QUESTION: Two hydrogen atoms in a palladium contact: what reverses their elastic interaction, and what merely weakens it?

I model the palladium of a chip contact as an unbounded fcc crystal with C11 = 227.1 GPa, C12 = 176.04 GPa and C44 = 71.73 GPa (room temperature, compiled by Blaschke). Two hydrogen atoms sit on octahedral sites, an assumed 1 nm apart along [100]. Each has an assumed relaxation volume of 3 Å³. I want the elastic part of their interaction energy and its response when I change one thing at a time:

1. turn the pair to [110] or [111] at the same distance;
2. double the distance;
3. replace one hydrogen by a defect that contracts the lattice;
4. lower C44 by 10 %;
5. raise all three elastic constants by 10 %.

My guess is that two expanding defects repel in every direction, and that a stiffer crystal makes them repel more. Is that right?

ANSWER

Neither guess holds in general. Along [100] the two atoms attract. Turning the pair to [110] or [111] gives repulsion, and so does swapping one partner for a contracting defect. Doubling the distance leaves one eighth of the energy. A lower C44 weakens the attraction. The answer to the fifth change depends on what you hold fixed: the relaxation volume or the forces on the lattice.

The formula behind the predictions

Count the energy E from infinite separation, so that negative E means attraction. An octahedral site has cubic symmetry, so the force dipole of each atom is isotropic, P times the unit tensor, with P > 0 for outward forces. In a finite crystal with free surfaces such a defect changes the volume by ΔV = P/K, where K = (C11 + 2 C12)/3. Hence P = K ΔV.

Let the pair direction have cosines l, m, n along the cube axes. To first order in the anisotropy

  d = C11 − C12 − 2 C44

the interaction is

  E = 15 d P₁P₂ (l⁴ + m⁴ + n⁴ − 3/5) / (8π M² r³),  M = C12 + 2 C44 + 3d/5.  (1)

Here is where it comes from. Defect 1 exerts the force density −P₁∇δ(r). Solving the equilibrium equation for a wavevector along the unit vector q gives the dilatation P₁ f(q), where f = q·Γ⁻¹·q and

  Γ = C44·1 + b q qᵀ + d diag(q₁², q₂², q₃²),  b = C12 + C44.

The second defect has the energy −P₂ times the dilatation at its site. Going back to real space at r ≠ 0, with μ the cosine between q and the pair direction and φ the angle around that direction, use ∫₀^∞ k² cos(kμr) dk = −π δ″(μ)/r³. This yields

  E = P₁P₂/(8π² r³) · ∫₀^2π (∂²f/∂μ²) dφ, taken at μ = 0.  (2)

For d = 0, q is an eigenvector of Γ with eigenvalue C12 + 2 C44. Then f is a constant and E vanishes: in an isotropic medium the two centres do not interact. First-order perturbation theory adds −d S(q)/(C12 + 2 C44)² to f, with S(q) = q₁⁴ + q₂⁴ + q₃⁴. The directional average of S is 3/5. Absorbing that average into M gives, to the same order,

  f = 1/M − d [S(q) − 3/5]/M².

The bracket is a harmonic of degree 4. Averaged over φ it becomes its value in the pair direction times the Legendre polynomial P₄(μ), and P₄″(0) = −15/2. Inserting this in (2) gives (1).

The starting point in numbers

Your constants give d = −92.4 GPa, M = 264 GPa and K = 193 GPa, and the assumed volume gives P = 3.61 eV. Along [100] the angular bracket in (1) is 2/5, so

  E[100] = −0.662 meV.

The sign follows from d < 0: the first hydrogen dilates the lattice at points along the cube axes, and the second one, which expands its surroundings, lowers the energy there. The size is that of the first-order formula (1) with your assumed volume and distance.

Change 1: turn the pair

Reasoning. The sum of fourth powers is 1 along [100], 1/2 along [110] and 1/3 along [111]. The bracket is therefore 2/5, −1/10 and −4/15. Both rotations must turn attraction into repulsion, and [111] must repel more than [110].

Calculation.

  E[110] = 0.166 meV, which is −1/4 of the starting value;
  E[111] = 0.442 meV, which is −2/3 of it.

Averaged over all directions at fixed r, (1) gives zero. Neither "hydrogen attracts hydrogen" nor "hydrogen repels hydrogen" describes this interaction without a direction.

Change 2: double the distance

Reasoning. Distance enters through r⁻³ alone. The sign stays, and the size falls by 2³.

Calculation. E[100] becomes −0.0828 meV.

Change 3: replace one hydrogen by a contracting defect

Reasoning. The energy contains the product P₁P₂. A contracting centre has P < 0, so every direction that attracted now repels, and the reverse. The size scales with the new relaxation volume.

Calculation. Take an isotropic defect with an assumed relaxation volume of −2 Å³. Along [100] the energy becomes 0.442 meV. The mixed pair prefers the directions in which two hydrogen atoms repel.

Change 4: lower C44 by 10 %

Reasoning. This one has two competing effects. K does not contain C44, so P stays the same. But d is negative because 2 C44 exceeds C11 − C12, so a lower C44 brings d closer to zero and weakens the attraction. At the same time M falls, and 1/M² strengthens it. To see which wins, write M = (3 C11 + 2 C12 + 4 C44)/5 and differentiate (1):

  (C44/E) ∂E/∂C44 = −2 C44/d − 8 C44/(5M) = 2 C44 [1/|d| − 4/(5M)]  for d < 0.

This is positive when |d| < 5M/4, which your constants satisfy. It remains true as C44 falls towards isotropy, because |d| then drops twice as fast as 5M/4. The attraction therefore weakens.

Calculation. The logarithmic slope is 1.12, so a small fractional reduction of C44 reduces |E| by that many times the same fraction. For the full 10 % step, d becomes −78.1 GPa and M becomes 258 GPa. The energy along [100] goes to −0.585 meV, a loss of 11.7 % in size.

If you kept lowering C44 with C11 and C12 fixed, the interaction would vanish at C44 = (C11 − C12)/2 = 25.5 GPa. Just below that value d is positive, and the [100] pair repels.

The plot below shows the energy of the [100] hydrogen pair against C44, from (1) and from (2) with f left unexpanded; C11, C12, the relaxation volumes of 3 Å³ and the distance of 1 nm are held fixed. Both curves show the attraction weakening from palladium's C44 down to the isotropic value, where it turns into repulsion. At palladium's own C44 the first-order formula overstates the attraction.

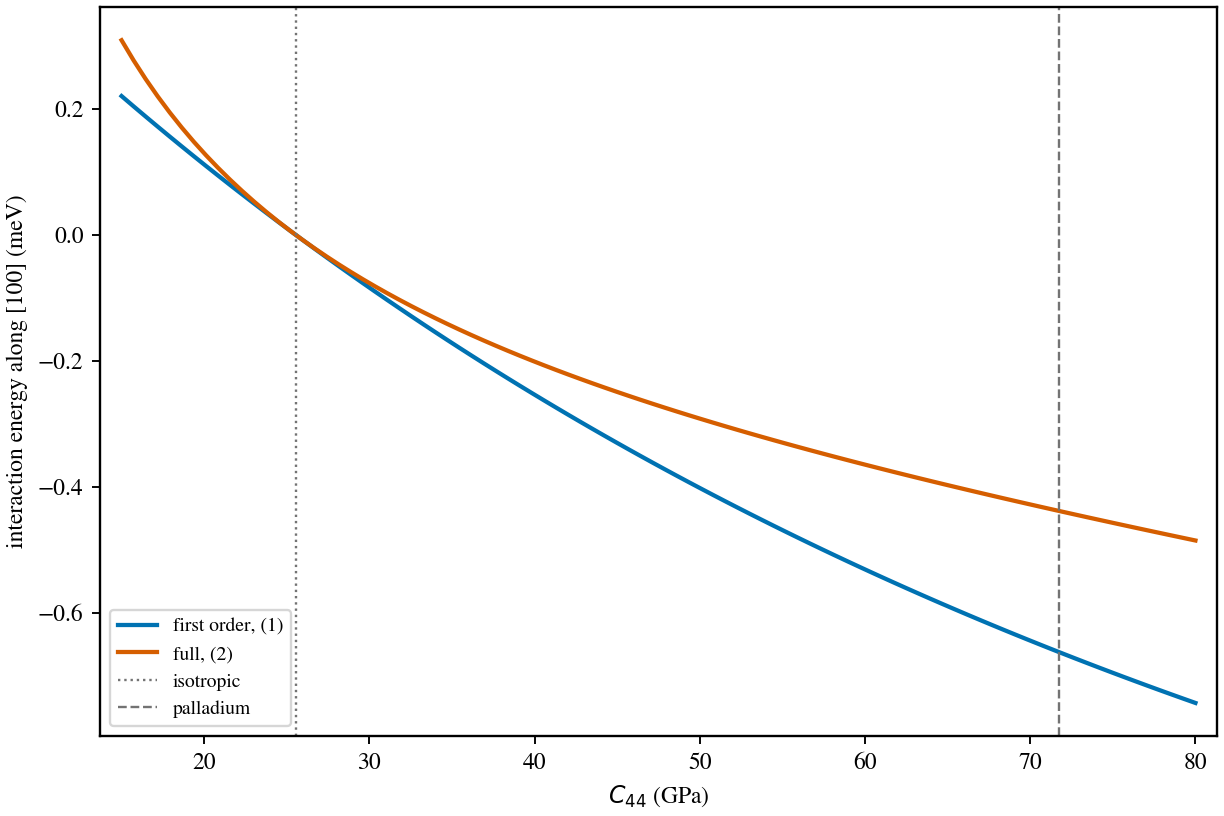

Change 5: raise all elastic constants by 10 %

Reasoning. Multiply C11, C12 and C44 by a common factor t. Then d, M and K are all multiplied by t, and d/M² by 1/t. Two different questions hide in "stiffer":

- With ΔV fixed, P = K ΔV grows as t. The product P₁P₂ grows as t², and E grows as t.
- With P fixed, the same forces strain a stiffer lattice less. E falls as 1/t.

Calculation. From the starting value, fixed ΔV gives −0.729 meV along [100], and fixed P gives −0.602 meV. The first is a stronger attraction, the second a weaker one. Your intuition about stiffness matches the first case, except that along [100] it is attraction that grows.

Is first order good enough for these constants?

The ratio |d|/M is 0.350, so the expansion deserves a check. Equation (2) did not use it. With pᵢ = C44 + d qᵢ² and A = q₁²p₂p₃ + q₂²p₃p₁ + q₃²p₁p₂, inverting Γ without expansion gives

  f = A/(p₁p₂p₃ + bA).

Putting this into (2) and integrating numerically gives, for the original hydrogen pair:

  [100]: first order −0.662 meV, full −0.438 meV
  [110]: first order 0.166 meV, full 0.562 meV
  [111]: first order 0.442 meV, full 0.694 meV

The signs agree in all three directions. The sizes do not: full divided by first order is 0.66, 3.4 and 1.6, respectively. So use (1) here for the sign of the energy along [100], [110] and [111], and use (2) with the full f when you need the size or another direction.

The other changes fare better:

- Changes 2 and 3 rest on the factors r⁻³ and P₁P₂, which stand in (2) as well. Their ratios do not depend on the expansion.
- Change 5 also survives, because multiplying all elastic constants by t divides the full f by t.
- For change 4 along [100], the full calculation gives a loss of 9.97 %, against 11.7 % from first order. The direction of the response is the same.

For your model, then, the full starting energy is −0.438 meV along [100]. Doubling the distance makes it −0.0548 meV, and the contracting partner makes it 0.292 meV.